The two-species assumption behind the electroneutrality limits of molten CaCl₂

PROBLEM

The long-wavelength limits of the partial structure factors of a binary molten salt are fixed by its stoichiometry and its compressibility. Examine the assumption that the melt contains two ionic species and no third.

(a) Derive the limit k → 0 of the structure factor matrix for any number of ionic species.
(b) Obtain the limits for pure CaCl₂ and identify the step that uses the assumption.
(c) Drop the assumption by replacing a mole fraction y of the CaCl₂ with a chloride MCl_z, and find the new limit.
(d) Derive the corrections to first order in y.
(e) Evaluate them for a model of molten CaCl₂ containing NaCl or BaCl₂.
(f) Find the size of the higher orders in the intensity for an ideal mixture.

CONVENTIONS AND PREMISES

The melt is a classical, homogeneous, isotropic fluid in equilibrium at temperature T, and the thermodynamic limit is taken before k → 0. It contains N ions at total number density ρ. Species i has number fraction xᵢ and charge number qᵢ; species 1 is Ca²⁺, species 2 is Cl⁻ and species 3 is the foreign cation M of charge number z. The symbols x and q also denote the column vectors of these quantities, and ᵀ denotes the transpose. A vector t is called neutral if qᵀt = 0. The melt as a whole is uncharged, so x is neutral.

Let nᵢ(k) be the sum of exp(−ik·R) over the positions R of the ions of species i. For k ≠ 0 the structure factor matrix S and the Faber–Ziman functions aᵢⱼ are defined by

Sᵢⱼ(k) = ⟨nᵢ(k) nⱼ(−k)⟩/N = xᵢδᵢⱼ + xᵢxⱼ[aᵢⱼ(k) − 1].   (1)

Thus aᵢⱼ = 1 + ρhᵢⱼ, where hᵢⱼ(k) is the Fourier transform of the total correlation function. For real scattering amplitudes bᵢ the intensity per ion is I = Σ bᵢbⱼSᵢⱼ, and ⟨b⟩ = Σ xᵢbᵢ.

The number and concentration variables are n_N = Σ nᵢ and n_C = (2n₁ − n₂)/3. In pure CaCl₂ the second equals x₂n₁ − x₁n₂. The functions S_NC and S_CC are formed from them as in (1). Finally θ = ρk_BTκ_T, where κ_T is the isothermal compressibility at fixed composition.

Three premises are used.

P1. The direct correlation functions have the form cᵢⱼ(k) = −4πℓqᵢqⱼ/k² + c°ᵢⱼ(k), with ℓ = e²/(4πε₀k_BT) and with c°ᵢⱼ continuous at k = 0.

P2. The melt is a single stable phase: its free energy density has positive curvature along every neutral change of the densities.

P3. The values c°ᵢⱼ(0) remain bounded as y → 0.

SOLUTION

(a) The limit for any number of species

The Ornstein–Zernike relation, hᵢⱼ = cᵢⱼ + ρ Σₗ cᵢₗxₗhₗⱼ, combined with (1) gives

(S⁻¹)ᵢⱼ = δᵢⱼ/xᵢ − ρcᵢⱼ(k).   (2)

By P1 this separates into a regular and a divergent part:

S⁻¹ = A + λqqᵀ,  Aᵢⱼ = δᵢⱼ/xᵢ − ρc°ᵢⱼ,  λ = 4πℓρ/k².   (3)

From here on A stands for its value at k = 0.

The direct correlation functions are the second functional derivatives of the excess free energy, in units of −k_BT, and the Coulomb term of (3) vanishes on neutral vectors. A small uniform neutral change d of the densities therefore changes the chemical potential of a neutral group of ions t by (k_BT/ρ) tᵀAd. The Gibbs–Duhem relation at constant T then gives the change of pressure. Taking d parallel to x gives the compressibility:

δP = k_BT xᵀAd,  1/θ = xᵀAx.   (4)

Let the columns of a matrix E be a basis of the neutral vectors, and complete the basis with a vector w for which qᵀw = 1. In this basis S⁻¹ has the diagonal blocks EᵀAE and wᵀAw + λ, and the off-diagonal block EᵀAw. The first block is invertible by P2, and λ occurs in the last diagonal element alone. As λ → ∞ the inverse tends to (EᵀAE)⁻¹ in the neutral block and to zero elsewhere. Transforming back,

S(0) = E(EᵀAE)⁻¹Eᵀ.   (5)

It follows that S(0)q = 0. For any number of species, the total charge has no fluctuation at k → 0 and no correlation with any density.

(b) The pure salt, and where the assumption enters

With two species the neutral vectors form a line, and x lies on it. One may take E = x, and (4) and (5) give

Sᵢⱼ(0) = θxᵢxⱼ.   (6)

Since 2x₁ − x₂ = 0, this yields S_CC(0) = S_NC(0) = 0. Inserting (6) in (1) and using x₁ + x₂ = 1,

a₁₁(0) = θ − x₂/x₁,  a₂₂(0) = θ − x₁/x₂,  a₁₂(0) = θ + 1,  I(0) = ⟨b⟩²θ.   (7)

For CaCl₂, x₁ = 1/3 and x₂ = 2/3, so the three Faber–Ziman limits are θ − 2, θ − 1/2 and θ + 1.

The assumption enters in the choice E = x. Neutrality removes one direction from the space of density fluctuations, whatever the number of species. With two species the one remaining direction is a compression at fixed composition. With three species a second direction remains, and the Coulomb term does not suppress it.

(c) The limit with a third species

Now q = (2, −1, z). The formula units CaCl₂ and MCl_z are the neutral vectors m = (1, 2, 0) and s = (0, z, 1). The mixture (1 − y) CaCl₂ + y MCl_z has ν = 3 + (z − 2)y ions per formula unit, so

x₁ = (1 − y)/ν,  x₂ = [2 + (z − 2)y]/ν,  x₃ = y/ν.   (8)

Choose the second neutral basis vector u so that EᵀAE is diagonal, that is, xᵀAu = 0. By (4), such a vector leaves the pressure unchanged.

Adding one group t to a fixed volume V raises the pressure by k_BT xᵀAt/V. Restoring the pressure requires an expansion equal to κ_TV times this rise, so the partial volume of the group is v_t = κ_Tk_BT xᵀAt. With r the ratio of the partial volumes of the two salts, the required vector is

u = s − rm = (−r, z − 2r, 1),  r = v_s/v_m.   (9)

It describes an exchange at constant pressure in which one unit of MCl_z enters a region and r units of CaCl₂ leave it. With x and u as the columns of E, equation (5) becomes

Sᵢⱼ(0) = θxᵢxⱼ + σuᵢuⱼ,  σ = 1/(uᵀAu).   (10)

The second term is the correction to (6), and σ is positive by P2. Here and below θ, r and ⟨b⟩ are those of the mixture. The correction therefore measures the failure of (6) for a given sample; the change of the compressibility on mixing is already contained in θ.

(d) First order in y

From (3) and (9),

uᵀAu = 1/x₃ + r²/x₁ + (z − 2r)²/x₂ − ρ Σ uᵢuⱼc°ᵢⱼ(0).

The first term, which comes from the ideal entropy of the solute, diverges as y → 0. The others remain bounded by P3. Hence

σ = x₃ + O(x₃²) = y/3 + O(y²).   (11)

To this order the interactions of the solute enter the correction through the single number r.

Faber–Ziman limits. Equations (1) and (10) give

aᵢⱼ(0) = θ + 1 − δᵢⱼ/xᵢ + σuᵢuⱼ/(xᵢxⱼ).   (12)

Two terms contribute at first order. In the last term one may set σ = y/3, x₁ = 1/3 and x₂ = 2/3. The term δᵢⱼ/xᵢ must be expanded with (8), which gives 1/x₁ = 3 + (z + 1)y and 1/x₂ = 3/2 − (z − 2)y/4. Up to terms of order y²,

a₁₁(0) = θ − 2 + y(3r² − z − 1),
a₂₂(0) = θ − 1/2 + (y/4)[3(z − 2r)² + z − 2],
a₁₂(0) = θ + 1 + (3y/2) r(2r − z).   (13)

As a check, let M be a Ca²⁺ ion that merely carries a label, so that z = 2 and r = 1. Labelling ions at random cannot change a pair distribution function, and all three corrections in (13) vanish for these values.

Both θ and r cancel from the combination

a₁₁(0) + a₂₂(0) − 2a₁₂(0) = −9/2 + (3y/4)(z − 2)(z + 1).   (14)

At first order this combination is shifted by a monovalent solute and left unchanged by a divalent one.

Number and concentration fluctuations. The total charge is 3n_C + zn₃. By (a) it drops out of every correlation at k → 0, so n_C may be replaced there by −zn₃/3. Equation (10) gives S₃₃(0) = θx₃² + σ, and the sum of the Sᵢ₃(0) over i is θx₃ + σ(1 + z − 3r). To first order,

S_CC(0) = z²y/27,  S_NC(0) = −(zy/9)(θ + 1 + z − 3r).   (15)

The Ca²⁺ and Cl⁻ ions can now carry a net charge at long wavelength, because the foreign cations compensate it. The first-order value of S_CC(0) depends on the charge and amount of the solute and on no other property of the melt.

Intensity. Let B_m = b₁ + 2b₂ and B_s = zb₂ + b₃ be the amplitudes of the two formula units. Then Σ bᵢuᵢ = B_s − rB_m, and (10) gives

I(0) = ⟨b⟩²θ + σ(B_s − rB_m)².   (16)

The added term is non-negative. It vanishes when B_s/v_s = B_m/v_m, that is, when the two salts have the same scattering amplitude per volume.

Define the relative excess η = I(0)/(⟨b⟩²θ) − 1. This is the relative error of a compressibility deduced from I(0) by means of (7). For B_m ≠ 0, inserting (11) and ⟨b⟩ = B_m/3 + O(y) gives, to first order,

η = (3y/θ)(B_s/B_m − r)².   (17)

The relative excess η is thus governed by y/θ: at fixed solute content and contrast B_s/B_m − r, it grows as θ decreases.

(e) Size of the correction

Take T = 1100 K and y = 0.01. The model melt has an assumed ion density ρ = 35 nm⁻³ and an assumed compressibility κ_T = 1.5 × 10⁻¹⁰ Pa⁻¹. The assumed volume ratios are r = 0.7 for NaCl (z = 1) and r = 1.2 for BaCl₂ (z = 2). The results that depend on these parameters are those of the model.

For the amplitudes take Thomson scattering of X-rays. At k → 0 each bᵢ, in electron units, is the atomic number minus the charge number. This gives 18 for Ca²⁺, 18 for Cl⁻, 10 for Na⁺ and 54 for Ba²⁺. Hence B_m = 54, while B_s = 28 for NaCl and B_s = 90 for BaCl₂.

The model has θ = 0.0797. The two-species formulas (7) then give

a₁₁(0) = -1.920,  a₂₂(0) = -0.420,  a₁₂(0) = 1.080,  I(0) = 25.8.

Write Δaᵢⱼ for the terms proportional to y in (13). Equations (13), (15) and (17) give the following first-order corrections.

With NaCl:
Δa₁₁ = −0.0053,  Δa₂₂ = −0.0013,  Δa₁₂ = 0.0042
S_CC(0) = 3.7 × 10⁻⁴,  S_NC(0) = 2.3 × 10⁻⁵
η = 1.24 %

With BaCl₂:
Δa₁₁ = 0.013,  Δa₂₂ = 0.0012,  Δa₁₂ = 0.0072
S_CC(0) = 0.0015,  S_NC(0) = 0.0012
η = 8.19 %

Each Δaᵢⱼ is less than 1 % of the corresponding limit in magnitude. The compressibility, however, is contained in the part θ of each limit, so the shifts must be compared with θ. A value of θ deduced from a₁₁(0) + 2 is in error by −6.6 % with NaCl and by 17 % with BaCl₂.

The intensity error is larger with BaCl₂ because its contrast B_s/B_m − r is larger in magnitude: 0.467, against −0.181 for NaCl. Solving (17) for y shows that keeping η below 0.01 requires y below 0.0081 for NaCl and below 0.0012 for BaCl₂.

(f) Higher orders for an ideal mixture

Assume in addition that the salts mix ideally. At fixed T and P their chemical potentials are then μ_s = k_BT ln y + const and μ_m = k_BT ln(1 − y) + const.

Move a small number ξ of groups u into the volume V, so that d = ξu/V. By the rule stated in (a), the chemical potential of the group, μ_s − rμ_m, changes by k_BTξ/(σN).

The same change can be computed from the composition, since the pressure is unchanged to first order in ξ. The volume holds N/ν formula units. It gains ξ units of MCl_z and loses rξ units of CaCl₂, so y changes by νDξ/N, where D = 1 − y + ry. The ideal chemical potentials give

∂(μ_s − rμ_m)/∂y = k_BT[1/y + r/(1 − y)] = k_BT D/[y(1 − y)],

with r held fixed. Equating the two expressions for the change,

σ = y(1 − y)/(νD²).   (18)

This reduces to (11) as y → 0. Inserting (18) in (16), with ⟨b⟩ = [(1 − y)B_m + yB_s]/ν, gives the excess to all orders in y. For the model of (e) it is η = 1.24 % with NaCl and η = 7.97 % with BaCl₂. These are 1.002 and 0.973 times the first-order values. In the ideal mixture at y = 0.01, the higher orders therefore change the correction (17) by less than 3 % of its value for either solute.

The first-order excess (17) is compared with the all-orders result for the ideal mixture in the figure, where y varies while θ = 0.0797 and the volume ratios, r = 0.7 for NaCl and r = 1.2 for BaCl₂, are held fixed. For NaCl the two curves nearly coincide over the whole range shown, whereas for BaCl₂ the first-order formula increasingly overestimates η as y grows. Both solutes reach the tolerance η = 1 % while (17) is still accurate, BaCl₂ at y = 0.0012 and NaCl at y = 0.0081.

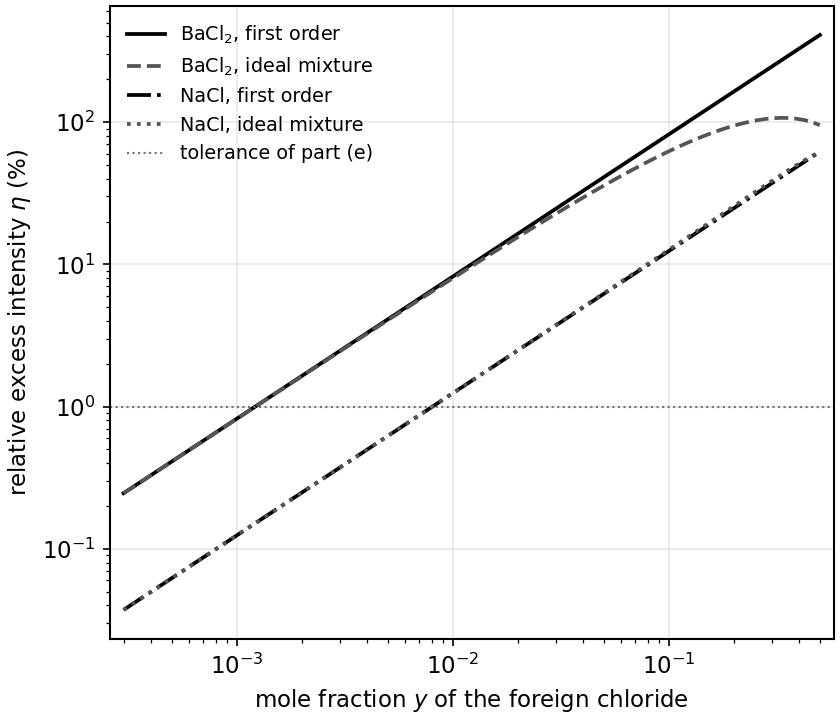

